Uehling contact potential: a wrong sign in Li²⁺ 1S, and how to mend it

One-loop vacuum polarization lowers the 1S level of Li²⁺. The attempt in section 2 is WRONG: it gives the electron–nucleus contact term the sign of the electron–electron term and concludes that the level rises. Equations belonging to that attempt carry the letter W, so that you can tell them from the rest of the page.

1. Premises and conventions

We write formulas with ħ = c = 1. The electron mass is m, the elementary charge is e > 0, and the fine-structure constant is α = e²/(4πε₀ħc). Charges are signed multiples z of e, with z = −1 for an electron and z = +Z for the nucleus. A negative energy shift lowers a level and binds the electron more strongly. To restore units in an energy, read m as mc². Frequencies are energies divided by h, and wavenumbers are energies divided by hc.

The nucleus is a point charge of infinite mass, and Zα ≪ 1. The electron occupies a bound state of the Schrödinger equation in the potential −Zα/r. Vacuum polarization is taken with one electron–positron loop in a static Coulomb interaction, and its effect on a level is taken in first-order perturbation theory.

With β = Zαm, the hydrogen-like energies and densities that we need are

  Eₙ = −(Zα)²m/(2n²),
  |ψ_nS(0)|² = β³/(πn³),
  |ψ_1S(r)|² = (β³/π) exp(−2βr).   (1)

States with orbital angular momentum l > 0 vanish at the origin.

Our Fourier convention is V(r) = ∫ d³q/(2π)³ exp(iq·r) Ṽ(q), where q is the three-momentum transfer. It gives the pairs

  1 ↔ δ³(r),
  4π/(q² + μ²) ↔ exp(−μr)/r,   (2)

and μ = 0 in the second pair is the Coulomb case.

The starting point is the one-loop photon propagator of QED, with the charge renormalized at q = 0. For two static charges z₁ and z₂ it gives the interaction

  Ṽ(q) = (4πα z₁z₂/q²) [1 + P(q²)],   (3)

  P(q²) = (2α/π) ∫₀¹ dx x(1 − x) ln[1 + x(1 − x) q²/m²].   (4)

The function P describes the loop and does not contain z₁ or z₂. Since P(0) = 0, the charges in (3) are those defined by the force at large distance.

For Li²⁺ we have Z = 3 and Zα = 0.02189. The virial theorem gives ⟨p²⟩ = β² in the 1S state, so ⟨p²⟩/m² = (Zα)² = 4.79 × 10⁻⁴. The contact potential is defined by the leading term of (4) for q² ≪ m², and section 5 bounds the error of that expansion for this state.

2. The WRONG attempt

The plan of the attempt is to find the contact term for two electrons and then carry it over to the nucleus.

Step 1. For q² ≪ m², replace the logarithm in (4) by its first term. Since ∫₀¹ x²(1 − x)² dx = 1/30,

  P(q²) ≈ αq²/(15πm²).   (W1)

Step 2. For two electrons the Coulomb interaction is 4πα/q². Multiplying it by (W1) cancels q² and leaves the constant 4α²/(15m²). By (2), a constant transforms into a delta function:

  δV_ee(r) = +(4/15) α² δ³(r)/m².   (W2)

Step 3. The attempt now argues: "The loop is the same for any pair, and the nucleus carries Z times the charge of an electron, so multiply by Z."

  δV_eN(r) = +(4/15) Zα² δ³(r)/m².   (W3, wrong)

Step 4. The expectation value of δ³(r) is the density at the origin, which (1) supplies:

  ΔE(nS) = +4α(Zα)⁴m/(15πn³).   (W4, wrong)

For Li²⁺ 1S this gives the wrong answer +0.07270 meV, or +17.58 GHz. The attempt backs it with an explanation that is also wrong: "The polarized vacuum screens the nucleus, so the electron is less tightly bound."

3. The symptom

The shift (W4) has the dimension of an energy, scales as Z⁴/n³ and comes from an operator that leaves states with l > 0 unshifted. None of these properties changes when the operator is multiplied by −1, so none of them can test its sign. Two other tests do.

First test: the loop has to strengthen the attraction.

To find the sign of the correction at each distance, we transform (4) without expanding it. Put v = 2x − 1, so that x(1 − x) = (1 − v²)/4. The integrand is even in v, and

  P(q²) = (α/2π) ∫₀¹ dv (1 − v²) ln[1 + (1 − v²) q²/(4m²)].

Integrate by parts, using v − v³/3 as the antiderivative of 1 − v². The boundary term vanishes at v = 0 through this antiderivative and at v = 1 through the logarithm. The derivative of the logarithm is −2vq²/[4m² + (1 − v²)q²], which gives

  P(q²) = (α/π) ∫₀¹ dv w(v) q²/[q² + μ(v)²],   (5)

  w(v) = v²(1 − v²/3)/(1 − v²),
  μ(v) = 2m/√(1 − v²).   (6)

When (5) is inserted in (3), its factor q² cancels the Coulomb denominator. The second pair in (2) then gives the correction in position space, the Uehling potential:

  U(r) = (z₁z₂α/r) (α/π) ∫₀¹ dv w(v) exp[−μ(v) r].   (7)

The weight w(v) is positive for 0 < v < 1, and so is the exponential. Hence U(r) has the sign of the Coulomb potential z₁z₂α/r at every r > 0. For an electron and a nucleus it is negative, and its average over a probability density is negative too. The positive shift (W4) contradicts this, which is the symptom that gives the attempt away.

Equation (7) also shows what is wrong with the screening argument. Adding it to the Coulomb term gives the electron the potential energy −αZ_eff(r)/r, with

  Z_eff(r) = Z {1 + (α/π) ∫₀¹ dv w(v) exp[−μ(v) r]}.   (8)

This effective charge falls with increasing r and tends to Z. The Z in the Schrödinger equation is therefore the charge that has already been screened. An electron close to the nucleus is inside part of the screening cloud and sees more than Z.

Second test: a neutral point source has to give no correction.

Put two static charges, +1 and −1, at the same point and probe them with an electron. Equation (3) is linear in the source charge, so the two Coulomb terms cancel and the two loop corrections cancel with them. In the attempt, the charge −1 contributes (W2) and the charge +1 contributes (W3) with Z = 1. Their sum is +(8/15) α² δ³(r)/m², a potential produced by a source whose charge density is zero everywhere.

4. The faulty line

The fault is in (W3). Equations (W1) and (W2) are correct, and (W4) follows from (W3) with no further mistake.

The statement that the nucleus carries Z times the charge of an electron is true of the magnitudes and false of the signed charges. The product z₁z₂ is (−1)(−1) = +1 for two electrons and (−1)(+Z) = −Z for an electron and the nucleus. Going from the first pair to the second therefore requires the factor −Z, the same factor that turns the repulsion +α/r into the attraction −Zα/r.

Step 2 set z₁z₂ = +1 and dropped it from the notation. Step 3 then treated the plus sign of (W2) as a property of the loop, although it belongs to the product of the charges. If you keep z₁z₂ as a symbol until the last step, both signs come out of one formula.

5. The mended derivation

Insert the expansion P(q²) ≈ αq²/(15πm²) in (3), with the charges left general. The correction to the Coulomb interaction is

  δṼ(q) = (4πα z₁z₂/q²) × αq²/(15πm²) = (4/15) z₁z₂ α²/m²,

and its Fourier transform is the contact potential for any pair:

  δV(r) = (4/15) z₁z₂ α² δ³(r)/m².   (9)

Equation (9) is linear in each charge and has the sign of z₁z₂, so it passes both tests of section 3. Its coefficient can be checked against the volume integral of (7). With ∫ d³r exp(−μr)/r = 4π/μ² and w/μ² = v²(1 − v²/3)/(4m²),

  ∫ d³r U(r) = (z₁z₂α²/m²) ∫₀¹ dv v²(1 − v²/3) = (4/15) z₁z₂ α²/m²,

because 1/3 − 1/15 = 4/15. The contact potential thus concentrates the whole volume integral of the Uehling potential at r = 0.

Setting z₁z₂ = +1 in (9) returns (W2). Setting z₁z₂ = −Z gives the line that replaces (W3):

  δV_eN(r) = −(4/15) Zα² δ³(r)/m².   (10)

For an atom with several electrons, at positions rᵢ measured from the nucleus, the sum of (9) over all pairs is

  H_VP = [4α²/(15m²)] [−Z Σᵢ δ³(rᵢ) + Σ_(i<j) δ³(rᵢ − rⱼ)].   (11)

The two sums enter with opposite signs, as they do in the Coulomb Hamiltonian. Li²⁺ has one electron, so the second sum is empty. Multiplying the coefficient in (10) by the density β³/(πn³) from (1) gives the result

  ΔE(nS) = −4α(Zα)⁴m/(15πn³).   (12)

It holds under the premises of section 1, to leading order in Zα. The contact shift of a state with l > 0 is zero.

We define the Lamb-shift bracket B by writing the radiative shift of an nS level at this order as

  ΔE_Lamb(nS) = [4α(Zα)⁴m/(3πn³)] × B.   (13)

Contributions of the same order add in B. Dividing (12) by the prefactor in (13) shows that vacuum polarization contributes −1/5 to the bracket, where the wrong attempt puts +1/5.

To bound the error of the expansion in q², average the unexpanded potential (7) over the same Schrödinger 1S state. The density in (1) gives ⟨exp(−μr)/r⟩ = 4β³/(μ + 2β)². With z₁z₂ = −Z and the definitions (6), the shift is

  ΔE_U(1S) = −(α/π)(Zα)⁴m ∫₀¹ dv v²(1 − v²/3)/[1 + Zα√(1 − v²)]².   (14)

As Zα → 0 the integral tends to 4/15, which reproduces (12) for n = 1, sign included. For y > 0 we have 1 − 2y < 1/(1 + y)² < 1. Apply this with y = Zα√(1 − v²), and use ∫₀¹ dv v²(1 − v²/3)√(1 − v²) = 5π/96. The ratio of (14) to the contact result then obeys

  1 − (25π/64) Zα < ΔE_U(1S)/ΔE(1S) < 1.   (15)

For Li²⁺ the lower bound is 0.9731, and numerical integration of (14) gives the ratio 0.9737. The unexpanded shift is smaller in magnitude than the contact shift by 2.63 %.

6. Size of the error in Li²⁺ 1S

For Z = 3 and n = 1 the three shifts are as follows.

  Wrong attempt, (W4): +0.07270 meV, or +17.58 GHz
  Mended contact result, (12): −0.07270 meV, or −17.58 GHz
  Unexpanded potential, (14): −0.07079 meV, or −17.12 GHz

The wrong and mended contact results are equal in magnitude and opposite in sign. The attempt therefore places the 1S level too high by twice that magnitude:

  D = 8α(Zα)⁴m/(15π).   (16)

This is 0.1454 meV, equivalent to 35.16 GHz or 1.173 cm⁻¹. It is twice the error that you would make by leaving out the contact term altogether, and 76 times the difference between (12) and (14). In the Lamb-shift bracket the error is +2/5, which multiplies a prefactor of 87.90 GHz.

The comparison of (W4), (12) and (14) is plotted for the 1S level with Z treated as a continuous variable and Li²⁺ marked at Z = 3. The two contact results grow as Z⁴ and are mirror images about zero, so the gap between them is D/h. The unexpanded shift is negative throughout and stays close to the mended curve, with a magnitude smaller by 2.63 % at Li²⁺.

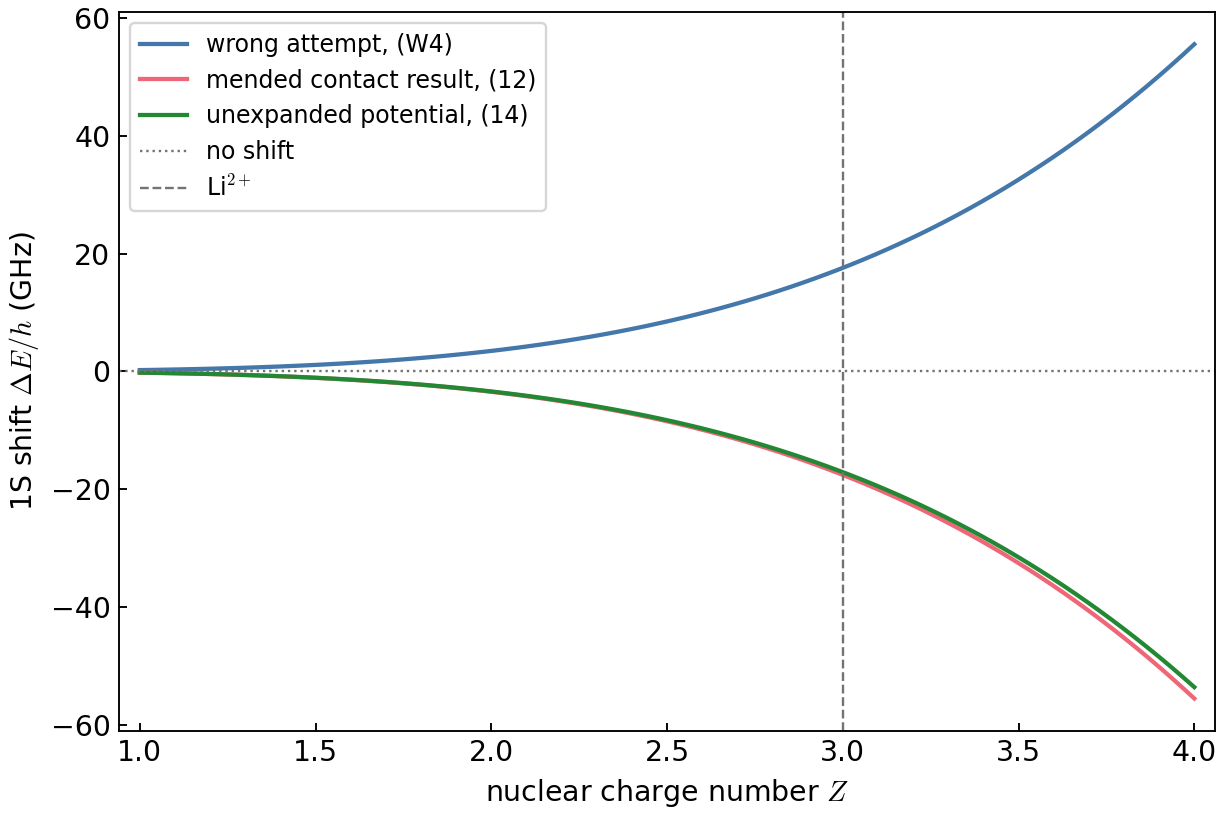

The Schrödinger ionization energy of Li²⁺ is −E₁ = (Zα)²m/2 = 122.45 eV. The mended shift raises it by D/2 and the wrong shift lowers it by D/2. The attempt thus underestimates the ionization energy by the fraction

  D/(−E₁) = 16α(Zα)²/(15π) = 1.19 × 10⁻⁶.

The error also reaches the 1S–2S interval. By (12), the 2S level moves down by one eighth as much as the 1S level, so vacuum polarization widens the interval by (7/8)|ΔE(1S)|, or 15.38 GHz. The attempt narrows it by the same amount and gives an interval that is too small by 7D/8, or 30.76 GHz.